# The weak-coupling assumption behind the spin gap

In a one-dimensional conductor, an attractive interaction that scatters electrons from one Fermi point to the other binds them into spin singlets. Breaking a pair costs the spin gap, for which the renormalisation group gives

$$\Delta_0=W\sqrt{|y|}\,e^{-1/|y|}. \tag{1}$$

Here $y$ is the dimensionless backscattering strength and $W$ is an energy set by the band. Equation (1) assumes weak coupling, $|y|\ll1$. We locate this assumption, derive the first correction to it, and evaluate that correction for the attractive Hubbard chain at $U=-t$.

## Model and conventions

Electrons hop with amplitude $t>0$ on a ring with an even number $L$ of sites. Two electrons on one site interact with energy $U<0$:

$$H=-t\sum_{j,\sigma}\left(c^\dagger_{j\sigma}c_{j+1,\sigma}+\text{h.c.}\right)+U\sum_j\left(n_{j\uparrow}-\tfrac12\right)\left(n_{j\downarrow}-\tfrac12\right).$$

The operator $c^\dagger_{j\sigma}$ creates an electron of spin $\sigma$ on site $j$, and $n_{j\sigma}$ counts it. We take zero temperature, $L\to\infty$ and one electron per site (half filling), and set $\hbar$ and the lattice constant to 1.

The band $-2t\cos k$ then has Fermi points at $k=\pm\pi/2$ and Fermi velocity $v_F=2t$. An on-site interaction does not depend on momentum transfer, so to first order the backscattering amplitude is $g_1=U$. We define

$$y=\frac{g_1}{\pi v_F}=\frac{U}{2\pi t},\qquad u=|y|.$$

Let $E(N_\uparrow,N_\downarrow)$ be the lowest energy at given electron numbers. Adding or removing one electron leaves one spin unpaired. We define the spin gap as the cost of two separated unpaired spins:

$$\Delta=E\left(\tfrac L2+1,\tfrac L2\right)+E\left(\tfrac L2-1,\tfrac L2\right)-2E\left(\tfrac L2,\tfrac L2\right). \tag{2}$$

## Where the assumption enters

Bosonisation describes the low-energy motion by separate charge and spin waves. The spin waves carry two parameters: the Luttinger parameter $K_\sigma$, equal to 1 for free electrons, and the backscattering strength. Renormalisation removes states above an energy cutoff $\Lambda=\Lambda_0e^{-l}$ and adjusts both parameters to compensate. With $y_l$ the running strength, we start from the lowest-order (one-loop) flow equations

$$\frac{dK_\sigma}{dl}=-\frac12y_l^2K_\sigma^2,\qquad \frac{dy_l}{dl}=(2-2K_\sigma)\,y_l .$$

Spin-rotation symmetry, or SU(2), requires $K_\sigma=1+y_l/2$ to first order. To second order in $y_l$, both equations then reduce to

$$\frac{dy_l}{dl}=-y_l^2,\qquad y_l=\frac{y}{1+yl}.$$

For $y>0$ the coupling decays. For $y<0$ its magnitude grows and reaches order one near $l=1/u$, where the cutoff is $\Lambda_0e^{-1/u}$. This is the exponential in (1).

Weak coupling has been used twice: the flow was cut off at second order, and its starting value was taken to first order in $U$.

## What the omitted orders do

We restore both sets of terms. Assume that a single running coupling $x=-y_l$ describes the spin sector, and that its flow and its starting value $x_0$ have expansions in powers:

$$\frac{dx}{dl}=\beta(x)=x^2-b_2x^3+b_3x^4+\dots,\qquad x_0=u+a_1u^2+a_2u^3+\dots$$

The coefficients $b_2$ and $b_3$ are the two-loop and three-loop terms, while $a_1$ and $a_2$ connect the lattice to the continuum theory. Assume also that $\beta$ stays positive up to a fixed value $x_*$, reached at $l=l_*$, and that the gap is a fixed multiple of the cutoff there. Since

$$\frac1{\beta(x)}=\frac1{x^2}+\frac{b_2}{x}+(b_2^2-b_3)+O(x),$$

integration gives

$$l_*=\int_{x_0}^{x_*}\frac{dx}{\beta(x)}=\frac1{x_0}-b_2\ln x_0-(b_2^2-b_3)x_0+\text{const}+O(x_0^2).$$

Now insert $1/x_0=1/u-a_1+(a_1^2-a_2)u+O(u^2)$ and $\ln x_0=\ln u+a_1u+O(u^2)$ into $\Delta\propto e^{-l_*}$. Collecting all constant factors in $W$,

$$\Delta=W\,u^{b_2}e^{-1/u}\left[1+Au+O(u^2)\right],\qquad A=b_2^2-b_3+b_2a_1+a_2-a_1^2. \tag{3}$$

The two-loop term sets the power of $u$, and $a_1$ rescales $W$ by $e^{a_1}$. Neither effect disappears as $u\to0$, so both already belong to (1). The first correction to (1) is the relative term $Au$. It mixes the three-loop flow with the third-order starting value, so the flow equations alone do not determine it.

## Finding the coefficient

We obtain $A$ from the lattice model. The substitution $c_{j\downarrow}\to(-1)^jc^\dagger_{j\downarrow}$ leaves the hopping unchanged, reverses the sign of $U$ and sends $N_\downarrow$ to $L-N_\downarrow$. Every energy in (2) has $N_\downarrow=L/2$, so $\Delta$ is even in $U$.

The spin gap therefore equals the charge gap of the half-filled repulsive chain. For the infinite chain, the Bethe-ansatz solution of Lieb and Wu gives that gap as

$$\Delta=|U|-4t+8t\int_0^\infty\frac{J_1(\omega)\,d\omega}{\omega\left(1+e^{\pi u\omega}\right)}, \tag{4}$$

where $J_1$ is a Bessel function and $\pi u=|U|/2t$.

To expose the exponentially small result, first use $1/(1+e^z)=\tfrac12-\tfrac12\tanh(z/2)$ and $\int_0^\infty J_1(\omega)\,d\omega/\omega=1$. The term $-4t$ cancels, leaving

$$\Delta=|U|-4t\int_0^\infty\frac{J_1(\omega)}{\omega}\tanh\frac{\pi u\omega}{2}\,d\omega .$$

Next use the partial-fraction series of the hyperbolic tangent and a standard Bessel integral:

$$\tanh\frac{\pi u\omega}{2}=\frac{4\omega}{\pi u}\sum_{m=1,3,\dots}\frac1{\omega^2+(m/u)^2},\qquad \int_0^\infty\frac{J_1(\omega)\,d\omega}{\omega^2+p^2}=\frac1{p^2}-\frac{K_1(p)}{p}.$$

Here $K_1$ is the modified Bessel function, unrelated to $K_\sigma$, and $p=m/u$. The sum of $1/m^2$ over odd $m$ is $\pi^2/8$, so the $1/p^2$ terms contribute $-2\pi tu=-|U|$ and cancel the first term. What remains is

$$\Delta=\frac{16t}{\pi}\sum_{m=1,3,\dots}\frac{K_1(m/u)}{m}. \tag{5}$$

In the representation $K_1(p)=p\int_1^\infty e^{-ps}\sqrt{s^2-1}\,ds$, put $s=1+v/p$:

$$K_1(p)=\sqrt{\frac2p}\;e^{-p}\int_0^\infty e^{-v}\sqrt v\,\sqrt{1+\frac{v}{2p}}\;dv. \tag{6}$$

For the term $m=1$, the last square root expands as $1+uv/4-u^2v^2/32+\dots$ The weight $e^{-v}\sqrt v$ has integral $\sqrt\pi/2$, and under it the means of $v$ and $v^2$ are $3/2$ and $15/4$. Hence

$$\Delta=8\sqrt{\frac2\pi}\;t\,\sqrt u\,e^{-1/u}\left[1+\frac38u-\frac{15}{128}u^2+\dots\right]. \tag{7}$$

The exponential agrees with the one-loop flow. Comparison with (3) fixes the rest:

$$b_2=\frac12,\qquad W=8\sqrt{\frac2\pi}\;t,\qquad A=\frac38 .$$

This confirms the square root in (1) and gives the corrected gap

$$\boxed{\Delta_1=\Delta_0\left(1+\frac38|y|\right)=\Delta_0\left(1+\frac{3|U|}{16\pi t}\right).} \tag{8}$$

## Bounding the remainder

Equation (6) shows that $e^pK_1(p)$ decreases with $p$. Relative to the first term of (5), term $m$ is therefore at most $e^{-(m-1)/u}/m$. Replacing $1/m$ by $1/3$ and summing the geometric series bounds all terms with $m\ge3$ together by

$$\rho=\frac1{3\left(e^{2/u}-1\right)}.$$

This vanishes faster than any power of $u$, so these terms do not alter the coefficients in (7).

For $z\ge0$ we also have $1+z/2-z^2/8\le\sqrt{1+z}\le1+z/2$. Applying this inside (6) gives, for every $u>0$,

$$1+\frac38u-\frac{15}{128}u^2\;\le\;\frac{\Delta}{\Delta_0}\;\le\;\left(1+\frac38u\right)(1+\rho). \tag{9}$$

## Size of the correction at $U=-t$

At $U=-t$ the coupling is $u=1/(2\pi)$, or 0.159. The first correction raises the gap by **5.97 %**. The second-order term in (7) lowers it by 0.30 % of $\Delta_0$, and $\rho$ is 1.2 × 10⁻⁶. By (9), the ratio $\Delta/\Delta_0$ lies between 1.0567 and 1.0597.

These ratios depend on $U/t$ alone. To express the model's gap in energy units, we assume a hopping of 1 eV, which makes $W$ equal to 6.38 eV.

| Expression | Gap (meV) | Deviation from (5) (%) |
|---|---|---|
| Weak-coupling result (1) | 4.755 | -5.40 |
| With the first correction, (8) | 5.039 | 0.25 |
| Bessel series (5) | 5.027 | reference |

Direct numerical integration of (4) gives 5.027 meV, in agreement with the series. Keeping the first correction reduces the error by a factor of 22.

The gap pulls away from the weak-coupling result almost linearly in $|U|$, as the plot of $\Delta/\Delta_0$ against $U/t$ shows for any value of $t$. The straight line of the first correction (8) captures most of this rise and lies slightly above the Bessel series (5), while the second-order form, the lower bound in (9), lies below it. The three curves nearly coincide at $U=-t$ and spread apart as the attraction grows.

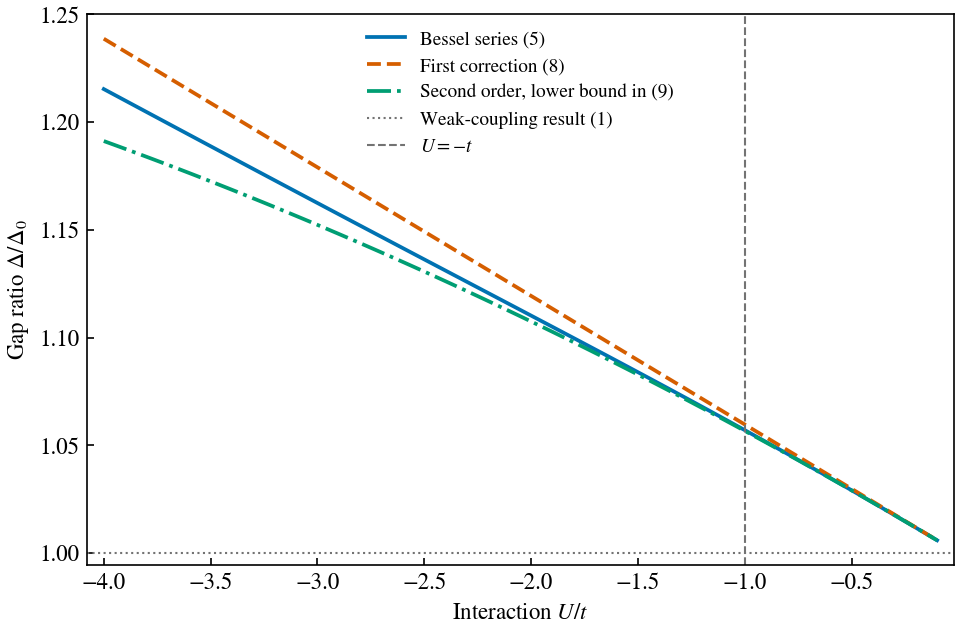

The correction can also be expressed as a tolerance on the interaction. At fixed $t$, equation (1) gives

$$\frac{d\ln\Delta_0}{d\ln|U|}=\frac1u+\frac12,$$

which is 6.78 here. To first order, a change of 0.88 % in $|U|$ therefore moves the gap as much as the whole correction does. If $U$ is less well known than that, its uncertainty contributes more to the error of the predicted gap than the weak-coupling assumption.